\section*{Thickness limit for ambient-driven condensation}

\subsection*{Premises}

I treat a flat tin-based resist film of thickness $h$ on an impermeable substrate. Depth $z$ runs from the top surface, $z=0$, to the substrate, $z=h$. A reactant from the ambient, here oxygen, dissolves at the top, diffuses down and is consumed at reactive sites. Its concentration in the film is $c(z,t)$. I want to know how thick the film may be before its lower part condenses too slowly compared with its top.

My model rests on these premises.
\begin{enumerate}
\item The film is laterally uniform, and $h$ and the diffusivity $D$ are constant.
\item The top surface stays in equilibrium with a constant ambient, so $c(0,t)=c_s$ for $t>0$.
\item No reactant crosses the substrate interface, so $\partial c/\partial z=0$ at $z=h$.
\item Each reactant molecule consumed uses one site and promptly gives a fixed number $\nu$ of condensation links at the same depth. There is no reverse reaction.
\item The sites, of initial density $N_0$, are in such excess that the consumption rate per volume is $kc$ with constant $k$.
\item The film holds no reactant at $t=0$.
\end{enumerate}

The local condensation rate is then $\nu kc$. My reference is a saturated film, in which $c=c_s$ at every depth and the rate is $\nu kc_s$. In the ratios of condensation rates and of links formed below, $\nu$ and $c_s$ cancel.

\subsection*{Steady profile}

Fick's law gives the downward flux $-D\,\partial c/\partial z$. The balance on a thin slice is
\begin{equation}
\frac{\partial c}{\partial t}=D\frac{\partial^2 c}{\partial z^2}-kc .
\label{eq:balance}
\end{equation}
In the steady state the left side vanishes. I call the steady profile $\bar c(z)$ and define
\begin{equation}
\kappa=\sqrt{k/D},\qquad q=\kappa h=h\sqrt{k/D}.
\end{equation}
The equation becomes $\bar c''=\kappa^2\bar c$, with general solution
\begin{equation}
\bar c(z)=A\cosh[\kappa(h-z)]+B\sinh[\kappa(h-z)] .
\end{equation}
At the substrate $\bar c'(h)=-\kappa B$, so the no-flux condition gives $B=0$. At the top $A\cosh q=c_s$. Hence
\begin{equation}
\bar c(z)=c_s\,\frac{\cosh[\kappa(h-z)]}{\cosh q} .
\label{eq:profile}
\end{equation}
Setting $z=h$ gives the bottom-to-top ratio
\begin{equation}
\beta(q)=\frac{\bar c(h)}{\bar c(0)}=\frac{1}{\cosh q} .
\label{eq:bottom}
\end{equation}

\subsection*{Mean rate}

The mean rate relative to the saturated film is the depth average of $\bar c/c_s$. With $x=z/h$,
\begin{equation}
\eta(q)=\frac{1}{\cosh q}\int_0^1\cosh[q(1-x)]\,dx
=\frac{1}{\cosh q}\,\frac{\sinh q}{q}=\frac{\tanh q}{q} .
\label{eq:mean}
\end{equation}

I check this against the flux entering at the top. From (\ref{eq:profile}),
\begin{equation}
-D\bar c'(0)=D\kappa c_s\tanh q=c_s\sqrt{kD}\,\tanh q ,
\label{eq:flux}
\end{equation}
and the total consumption per area is $hkc_s\eta=(hk/q)c_s\tanh q$. Since $h/q=\sqrt{D/k}$, the two agree. Because $\tanh q<1$, the steady uptake rate per area stays below $c_s\sqrt{kD}$ however thick I make the film.

\subsection*{From ratios to a thickness limit}

Suppose I require a bottom-to-top rate ratio of at least $\rho$, with $0<\rho<1$. Since $\cosh q$ increases for $q>0$, the condition $1/\cosh q\ge\rho$ is equivalent to
\begin{equation}
h\le h_\beta=\sqrt{\frac{D}{k}}\;\mathrm{arcosh}\frac{1}{\rho} .
\label{eq:limit}
\end{equation}

If I instead require the mean relative rate to be at least $\rho$, I need to know that $\eta$ is monotonic. Differentiating its logarithm,
\begin{equation}
\frac{d\ln\eta}{dq}=\frac{1}{\sinh q\cosh q}-\frac1q
=\frac{2}{\sinh 2q}-\frac{1}{q}<0 ,
\label{eq:slope}
\end{equation}
because $\sinh 2q>2q$ for $q>0$. As $q$ grows from zero, $\eta$ falls from 1 towards 0, so $\tanh q_\eta/q_\eta=\rho$ has one positive root. The limit is
\begin{equation}
h\le h_\eta=q_\eta\sqrt{D/k}.
\label{eq:meanlimit}
\end{equation}

The profile (\ref{eq:profile}) decreases with depth, so its average exceeds its bottom value: $\eta>\beta$ for $q>0$. For the same $\rho$, the bottom criterion is therefore the stricter one, $h_\beta<h_\eta$.

\subsection*{What the filling time changes}

The film starts empty, so I have to find what is lost before the steady profile is reached. Let $u=\bar c-c$ be the deficit. It obeys
\begin{equation}
\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial z^2}-ku,
\qquad u(0,t)=0,\quad \left.\frac{\partial u}{\partial z}\right|_{z=h}=0,
\quad u(z,0)=\bar c(z).
\label{eq:deficit}
\end{equation}
I use the comparison principle for this linear parabolic equation: two solutions with zero slope at the substrate stay ordered if their initial values and their top values are ordered. The functions $0$ and $c_se^{-kt}$ both solve the differential equation with zero slope at the substrate. They lie below and above $u$ initially and at the top, so
\begin{equation}
0\le u(z,t)\le c_s e^{-kt}.
\label{eq:decay}
\end{equation}
This proves convergence to the steady profile and makes the time integral $W(z)=\int_0^\infty u\,dt$ finite. Integrating (\ref{eq:deficit}) over time gives
\begin{equation}
DW''-kW=-\bar c,\qquad W(0)=0,\quad W'(h)=0 .
\label{eq:W}
\end{equation}

I can solve this without a new integration. Differentiating $D\bar c''=k\bar c$ with respect to $k$ at fixed $z$, $h$, $D$ and $c_s$ gives
\begin{equation}
D\left(\frac{\partial\bar c}{\partial k}\right)''
=\bar c+k\frac{\partial\bar c}{\partial k} .
\end{equation}
So $-\partial\bar c/\partial k$ satisfies the differential equation in (\ref{eq:W}). It also satisfies both boundary conditions, since $\bar c(0)=c_s$ and $\bar c'(h)=0$ for every $k$. The difference of two solutions of (\ref{eq:W}) obeys the steady equation with $c_s=0$ and is zero by (\ref{eq:profile}). Therefore
\begin{equation}
W(z)=-\frac{\partial\bar c(z)}{\partial k}.
\end{equation}

Since $\partial q/\partial k=q/(2k)$, the total deficit at the bottom, divided by the steady value there, is the delay
\begin{equation}
t_\beta=-\frac{\partial\ln\beta}{\partial k}=\frac{q\tanh q}{2k} .
\label{eq:tb}
\end{equation}
For the depth average, (\ref{eq:slope}) gives
\begin{equation}
t_\eta=-\frac{\partial\ln\eta}{\partial k}
=\frac{1}{2k}\left(1-\frac{2q}{\sinh 2q}\right).
\label{eq:tm}
\end{equation}

Over a hold of duration $t$, the accumulated deficit is nonnegative and no larger than its value at infinite time. Let $\langle\beta\rangle_t$ be the links formed at the bottom divided by those formed at the top, and $\langle\eta\rangle_t$ the links formed in the whole film divided by those in the saturated film. Then
\begin{equation}
\beta\left(1-\frac{t_\beta}{t}\right)\le\langle\beta\rangle_t\le\beta,
\qquad
\eta\left(1-\frac{t_\eta}{t}\right)\le\langle\eta\rangle_t\le\eta .
\label{eq:bracket}
\end{equation}
A film thicker than $h_\beta$ thus misses the bottom criterion for every hold time, since $\langle\beta\rangle_t\le\beta<\rho$.

\subsection*{Checking the excess of sites}

Premise 5 can be tested. Let $N$ be the density of remaining sites and let the consumption rate be $k_2Nc$, so that $k=k_2N_0$ initially. Consumption removes reactant, so comparison with the constant $c_s$ gives $c\le c_s$. From $dN/dt=-k_2Nc$ I obtain
\begin{equation}
1-\frac{N}{N_0}\le 1-e^{-k_2c_st}\le k_2c_st=kt\,\frac{c_s}{N_0} .
\label{eq:sites}
\end{equation}
The right side bounds the fractional fall of the rate coefficient during the hold.

\subsection*{Illustration: oxygen entering a dense tin-based film}

I take a model of a dense vapour-deposited tin-based film with $h=$ 40 nm, held in oxygen for 600 s. I assume $D=$ 10 nm$^2$/s, $k=$ 0.01 s$^{-1}$ and $c_s/N_0=$ 0.001. The results belong to this model. I require $\rho=$ 0.8.

The diffusion-reaction length is $\sqrt{D/k}=$ 31.6 nm, and
\begin{equation}
q=h\sqrt{k/D}=1.26 .
\end{equation}
Equations (\ref{eq:bottom}) and (\ref{eq:mean}) then give
\begin{equation}
\beta=\frac{1}{\cosh q}=0.523,\qquad
\eta=\frac{\tanh q}{q}=0.674 .
\end{equation}
The bottom ratio misses the requirement. The thickness limits are
\begin{equation}
h_\beta=21.9\ \mathrm{nm},\qquad
h_\eta=28.1\ \mathrm{nm},
\end{equation}
both below the film thickness, so this film fails the mean criterion as well.

The film thickness $h$ is varied in the plot of the steady ratios $\beta$ and $\eta$, with $D=$ 10 nm$^2$/s and $k=$ 0.01 s$^{-1}$ held fixed. Both ratios fall as the film thickens, and $\beta$ falls faster at first, so it reaches the required $\rho=$ 0.8 at the smaller thickness $h_\beta$, while $\eta$ reaches it at $h_\eta$.

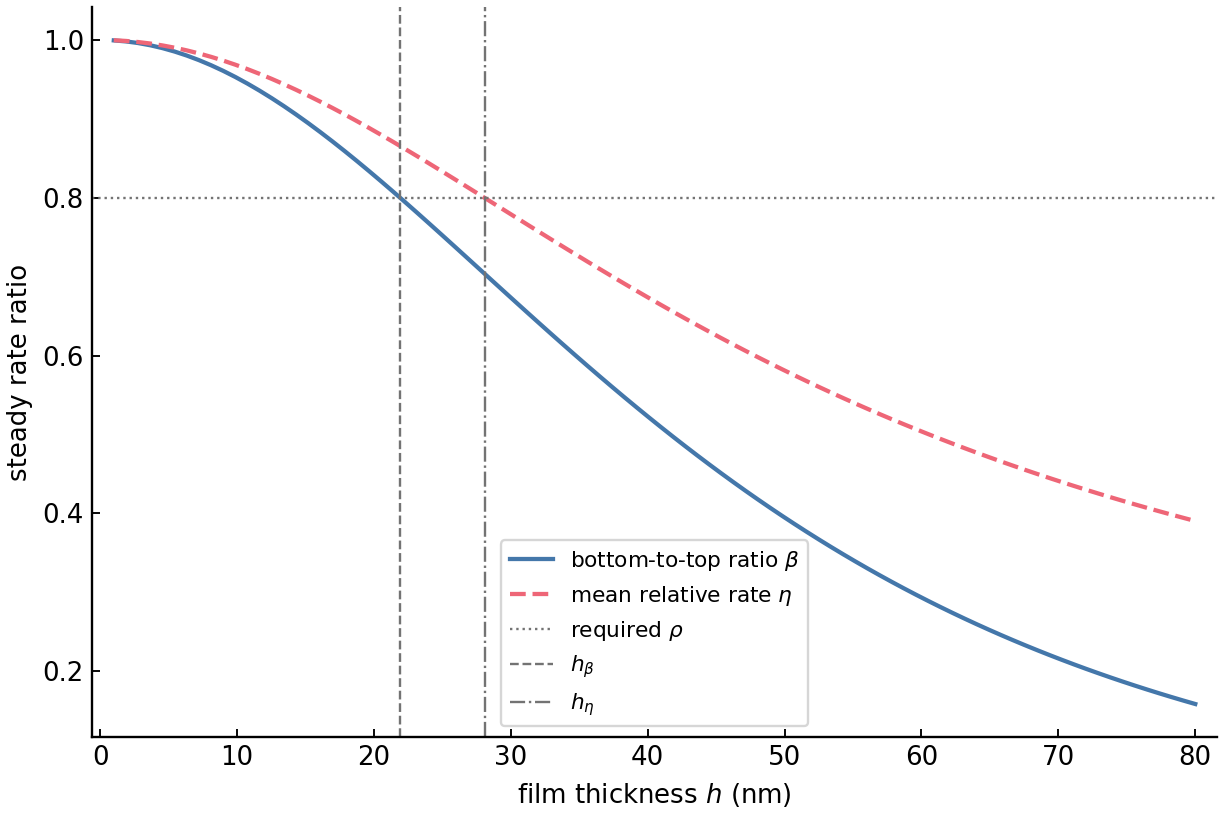

For the finite hold, (\ref{eq:tb}) and (\ref{eq:tm}) give $t_\beta=$ 53.9 s and $t_\eta=$ 29.7 s. The brackets (\ref{eq:bracket}) become
\begin{equation}
0.476\le\langle\beta\rangle_t\le 0.523,\qquad
0.641\le\langle\eta\rangle_t\le 0.674 .
\end{equation}
By (\ref{eq:sites}), the rate coefficient falls by at most 0.600 per cent during the hold. Under the assumed parameters, the film must be thinned to 21.9 nm or less for its steady bottom rate to reach the required fraction 0.8 of the top rate.